# Nuclear CZ from a closed electron rotation in a near-symmetric donor pair

## What I want to check

Two spin-1/2 donor nuclei share one electron. A microwave pulse turns the electron through $2\pi$ when the nuclei are in one chosen configuration. That configuration acquires a factor $-1$, and the result should be a controlled-phase gate (CZ) up to local phases. For a configuration detuned by $\delta$, the general statement has two parts:

- the peak electron flip probability is $\Omega^2/(\Omega^2+\delta^2)$;
- for $|\delta|\gg\Omega$, the residual phase has magnitude near $\pi\Omega/(2|\delta|)$.

In a near-symmetric pair the configurations $\uparrow\downarrow$ and $\downarrow\uparrow$ have almost the same electron resonance. I want to know what this does to the gate, and which line I should drive.

## Model and conventions

I take one electron spin $S$ and two nuclear spins $I_1,I_2$, which makes eight levels. I keep the secular hyperfine coupling, with $a_1>a_2>0$ as angular frequencies:

$$H_0/\hbar=\omega_e S_z+\omega_n(I_{1z}+I_{2z})+a_1S_zI_{1z}+a_2S_zI_{2z}.$$

The drive is $2\hbar\Omega\cos(\omega t)\,S_x$ in the rotating-wave approximation. It acts on the electron alone, and there is no decay. The electron starts in $\downarrow$.

The nuclear projections $m_1,m_2=\pm1/2$ are conserved, so the problem splits into four two-level problems. In the electron frame rotating at $\omega$, and leaving aside the nuclear Zeeman phase, each block is

$$H_m/\hbar=\Delta_mS_z+\Omega S_x,\qquad \Delta_m=\omega_e+a_1m_1+a_2m_2-\omega .$$

The two inner lines, $\uparrow\downarrow$ and $\downarrow\uparrow$, are separated by $\delta=a_1-a_2$. The outer lines, $\uparrow\uparrow$ and $\downarrow\downarrow$, are separated by $a_1+a_2$.

For numbers I use a model pair with assumed couplings $a_1/2\pi=$ 101 MHz and $a_2/2\pi=$ 99 MHz. The inner splitting is then $\delta/2\pi=$ 2 MHz.

## One block in closed form

Let $W=\sqrt{\Omega^2+\Delta^2}$. Exponentiating the block gives the flip probability

$$P(t)=\frac{\Omega^2}{W^2}\sin^2\frac{Wt}{2}.$$

Its first maximum is at $t=\pi/W$, which lies inside a pulse of length $T=2\pi/\Omega$. The peak is therefore $\Omega^2/(\Omega^2+\Delta^2)$, as the general statement says.

For the phase I compare the amplitude to remain in $\downarrow$ with the free factor $e^{i\Delta T/2}$ that the same block would acquire without the drive. With $r=\Delta/\Omega$ and $s=\sqrt{1+r^2}$, the ratio after the pulse is

$$c(r)=e^{-i\pi r}\left[\cos\pi s+i\,\frac{r}{s}\sin\pi s\right].$$

On resonance $c(0)=-1$, which is the wanted sign. Off resonance I write $\theta(\Delta)=\arg c(\Delta/\Omega)$. Since $c(-r)=c(r)^*$, this phase is odd in the detuning.

To find the large-detuning form for $r>0$, I rewrite the amplitude as

$$c(r)=e^{i\pi(s-r)}-i\left(1-\frac rs\right)e^{-i\pi r}\sin\pi s .$$

The second term is of order $r^{-2}$, and $s-r=1/(s+r)$ tends to $1/(2r)$. Hence

$$\theta(\Delta)=\frac{\pi\Omega}{2\Delta}+O\!\left(\frac{\Omega^2}{\Delta^2}\right).$$

This is the second part of the general statement, now with its sign.

## Which phases count

Suppose the electron has returned to $\downarrow$ in every block. The nuclear gate is then diagonal, with phases $\varphi_{m_1m_2}$. Local $z$ rotations and a global phase add terms of the form $\alpha+\beta m_1+\gamma m_2$. These cancel in

$$\chi=\varphi_{\uparrow\uparrow}+\varphi_{\downarrow\downarrow}-\varphi_{\uparrow\downarrow}-\varphi_{\downarrow\uparrow}.$$

I can use the three local parameters to remove the phases of $\uparrow\uparrow$, $\uparrow\downarrow$ and $\downarrow\uparrow$. What is left is $\mathrm{diag}(1,1,1,e^{i\chi})$, so the gate is CZ up to local phases when $\chi=\pi$ modulo $2\pi$.

The free phases of the blocks are linear in $m_1$ and $m_2$, because both the hyperfine and the nuclear Zeeman terms are. They drop out of $\chi$, and the ratios $c$ are sufficient. A residual phase on a single configuration does not drop out. It changes $\chi$ by its full magnitude.

I also want a fidelity. Let $\chi=\pi+\varepsilon$ modulo $2\pi$, with $|\varepsilon|\le\pi$, and define

$$F=\max_{L}\frac{|\mathrm{Tr}(\mathrm{CZ}^\dagger L D)|^2}{16},$$

where $D$ is the diagonal gate and $L$ runs over local $z$ rotations. The trace is a sum of four phase factors. I pair $\uparrow\uparrow$ with $\downarrow\downarrow$, and $\uparrow\downarrow$ with $\downarrow\uparrow$. The pair sums have moduli $2|p|$ and $2|q|$, where $p$ and $q$ are cosines of half the phase differences within each pair. With a suitable choice of their signs,

$$|\mathrm{Tr}|^2=4\left[p^2+q^2+2pq\cos(\varepsilon/2)\right].$$

Since $\cos(\varepsilon/2)\ge0$, the maximum is at $p=q=1$, and

$$F=\cos^2(\varepsilon/4).$$

## The smallest model: drive one inner line

I drive $\uparrow\downarrow$ on resonance. The detunings of the other blocks are

| configuration | $\Delta$ |
|---|---|
| $\downarrow\uparrow$ | $-\delta$ |
| $\uparrow\uparrow$ | $a_2$ |
| $\downarrow\downarrow$ | $-a_1$ |

To isolate the near coincidence I first let $a_1,a_2\to\infty$ at fixed $\delta$ and $\Omega$. Then $c\to1$ for $\uparrow\uparrow$ and $\downarrow\downarrow$, which become idle phase references. The dynamics is left to four levels: two electron states for each inner configuration. In this limit $\chi=-\pi+\theta(\delta)$, so $\varepsilon=\theta(\delta)$.

The electron must also return in the detuned block. That happens when $WT=2\pi n$, or $s=n$, with an integer $n\ge2$:

$$\Omega=\frac{\delta}{\sqrt{n^2-1}},\qquad T=\frac{2\pi}{\delta}\sqrt{n^2-1}.$$

Both electron rotations are now closed. The chosen configuration makes one turn and its neighbour makes $n$ turns about a tilted axis. Substituting $s=n$ in $c(r)$ gives

$$\theta_n=\pi\left(n-\sqrt{n^2-1}\right)=\frac{\pi}{n+\sqrt{n^2-1}} .$$

The peak flip probability is $1/n^2$. The general estimate becomes $\pi/(2\sqrt{n^2-1})$, and its relation to the closed result is

$$\frac{\theta_n}{\pi\Omega/(2\delta)}=\frac{2\sqrt{n^2-1}}{n+\sqrt{n^2-1}}<1 .$$

The estimate is too large at every finite $n$, and the ratio tends to 1 as $n\to\infty$. In numbers, with phases in radians:

| $n$ | $\Omega/\delta$ | peak flip | $\theta_n$ | $\pi\Omega/(2\delta)$ | $1-F$ |
|---|---|---|---|---|---|
| 2 | 0.577 | 1/4 | 0.842 | 0.907 | 0.0436 |
| 3 | 0.354 | 1/9 | 0.539 | 0.555 | 0.0180 |
| 5 | 0.204 | 1/25 | 0.317 | 0.321 | 0.00628 |
| 10 | 0.101 | 1/100 | 0.157 | 0.158 | 0.00155 |

Closing the second rotation removes the electron flip but leaves the phase. Because $0<\theta_n<\pi$, no finite $n$ gives CZ here. Each row is a controlled-phase gate whose angle misses $\pi$ by $\theta_n$.

## The coincidence limit

Now I make the pulse too fast to resolve the inner lines, $\delta\ll\Omega$, with the outer lines still idle. Expanding about $r=0$ gives

$$c(r)=-1+i\pi r+O(r^2).$$

Both inner configurations acquire a minus sign as $\delta/\Omega\to0$. In the order $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$ the gate becomes

$$\mathrm{diag}(1,-1,-1,1)=\sigma_z\otimes\sigma_z ,$$

which is a product of local rotations. The first correction gives $\chi=-\pi\delta/\Omega$ modulo $2\pi$, so the entangling phase vanishes with the splitting. Correspondingly $\varepsilon\to\pi$ and $F\to1/2$. The estimate $\pi\Omega/(2\delta)$ grows without bound in the same limit, which shows why it needs the premise $|\delta|\gg\Omega$.

## All four configurations, and the outer line

I return to finite couplings and take the $n=2$ pulse: $\Omega/2\pi=$ 1.15 MHz and $T=$ 866 ns.

**Inner line.** With $\uparrow\downarrow$ on resonance, oddness of $\theta$ gives

$$\varepsilon_{\rm in}=\theta(\delta)+\theta(a_2)-\theta(a_1).$$

For the model pair this is 0.842 rad. The contributions of the two outer configurations enter with opposite signs, and the near neighbour supplies most of the error.

**Outer line.** With $\uparrow\uparrow$ on resonance, the detunings of $\uparrow\downarrow$, $\downarrow\uparrow$ and $\downarrow\downarrow$ are $-a_2$, $-a_1$ and $-(a_1+a_2)$. The splitting $\delta$ is no longer a detuning from the drive. I obtain $\chi=\pi+\varepsilon_{\rm out}$ with

$$\varepsilon_{\rm out}=\theta(a_1)+\theta(a_2)-\theta(a_1+a_2)\approx\frac{\pi\Omega}{2}\left(\frac1{a_1}+\frac1{a_2}-\frac1{a_1+a_2}\right).$$

The closed form gives 0.0272 rad and the leading expression gives 0.0272 rad. At the same drive strength and duration, the phase error is smaller than on the inner line by a factor of 30.9.

The three detuned electron rotations are not closed by this pulse. Their final flip probabilities are bounded by the peak value at the smallest detuning, $\Omega^2/(\Omega^2+a_2^2)=$ 1.36 × 10⁻⁴. When some flip probability remains, $\varepsilon$ describes the phases of the amplitudes in which the electron has returned to $\downarrow$.

How does the phase error on each line depend on the drive strength? I plot $\varepsilon_{\rm in}$ and $\varepsilon_{\rm out}$ against $\Omega/2\pi$ for $a_1/2\pi=$ 101 MHz and $a_2/2\pi=$ 99 MHz, with $T=2\pi/\Omega$ throughout. The outer line has the smaller error over the whole range shown, while the inner-line error approaches $\pi$ once $\Omega$ is well above $\delta$.

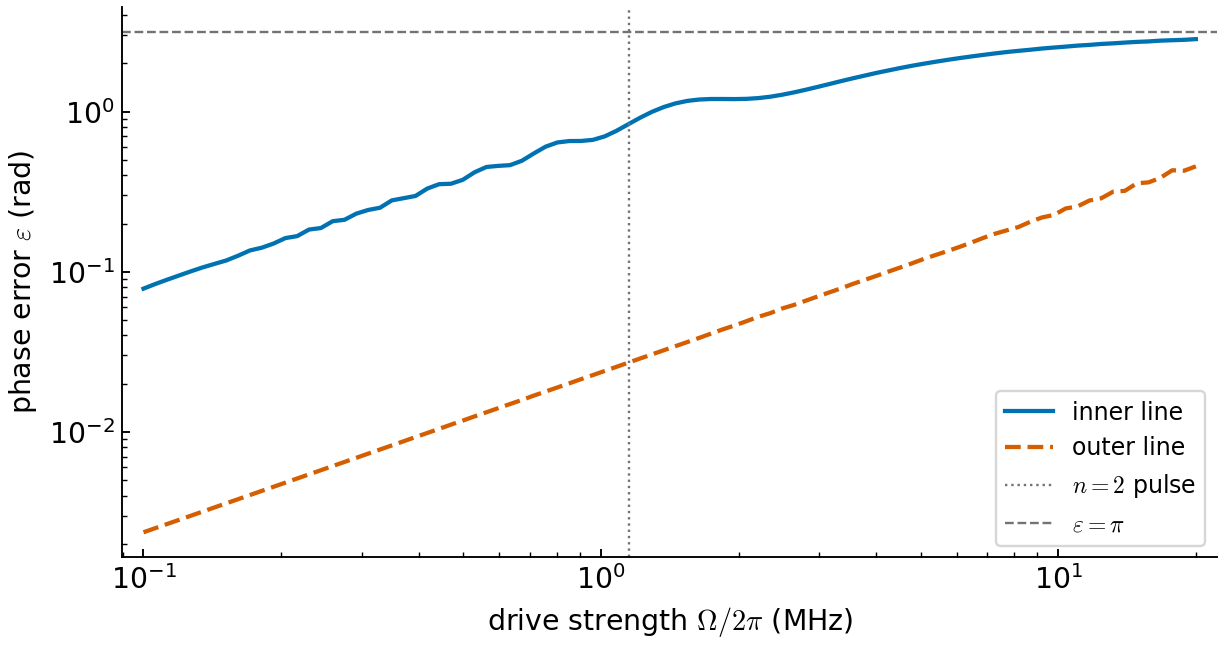

Could I close all of them at once? For $a_1=a_2=a$, closure requires integers $k$ and $l$ with $k^2=1+a^2/\Omega^2$ and $l^2=1+4a^2/\Omega^2$. Eliminating $a$ gives

$$(2k-l)(2k+l)=3,$$

whose positive solution is $k=l=1$, hence $a=0$. A resonant square $2\pi$ pulse on the outer line of a symmetric pair therefore cannot close every rotation at nonzero coupling.

## What the inner line would cost

I can invert the closed result. With $q=\theta_n/\pi$, the two relations $n-\sqrt{n^2-1}=q$ and $n+\sqrt{n^2-1}=1/q$ give

$$n=\frac12\left(q+\frac1q\right).$$

Setting $q=\varepsilon_{\rm out}/\pi$ and taking the next integer, I need $n=$ 58 for the inner line to match the outer-line phase error, with the outer configurations idle. That pulse is 33.5 times as long as the $n=2$ pulse.

## Conclusion for the gate

The closed electron rotation supplies the minus sign, and the spectral separation of the chosen configuration makes it entangling. The condition for approaching CZ is $\Omega\ll|\Delta_m|$ for all three other configurations. On an inner line this means $\Omega\ll\delta$. On an outer line it means $\Omega\ll a_2$, and the condition survives at $\delta=0$. For this near-symmetric model pair I drive $\uparrow\uparrow$.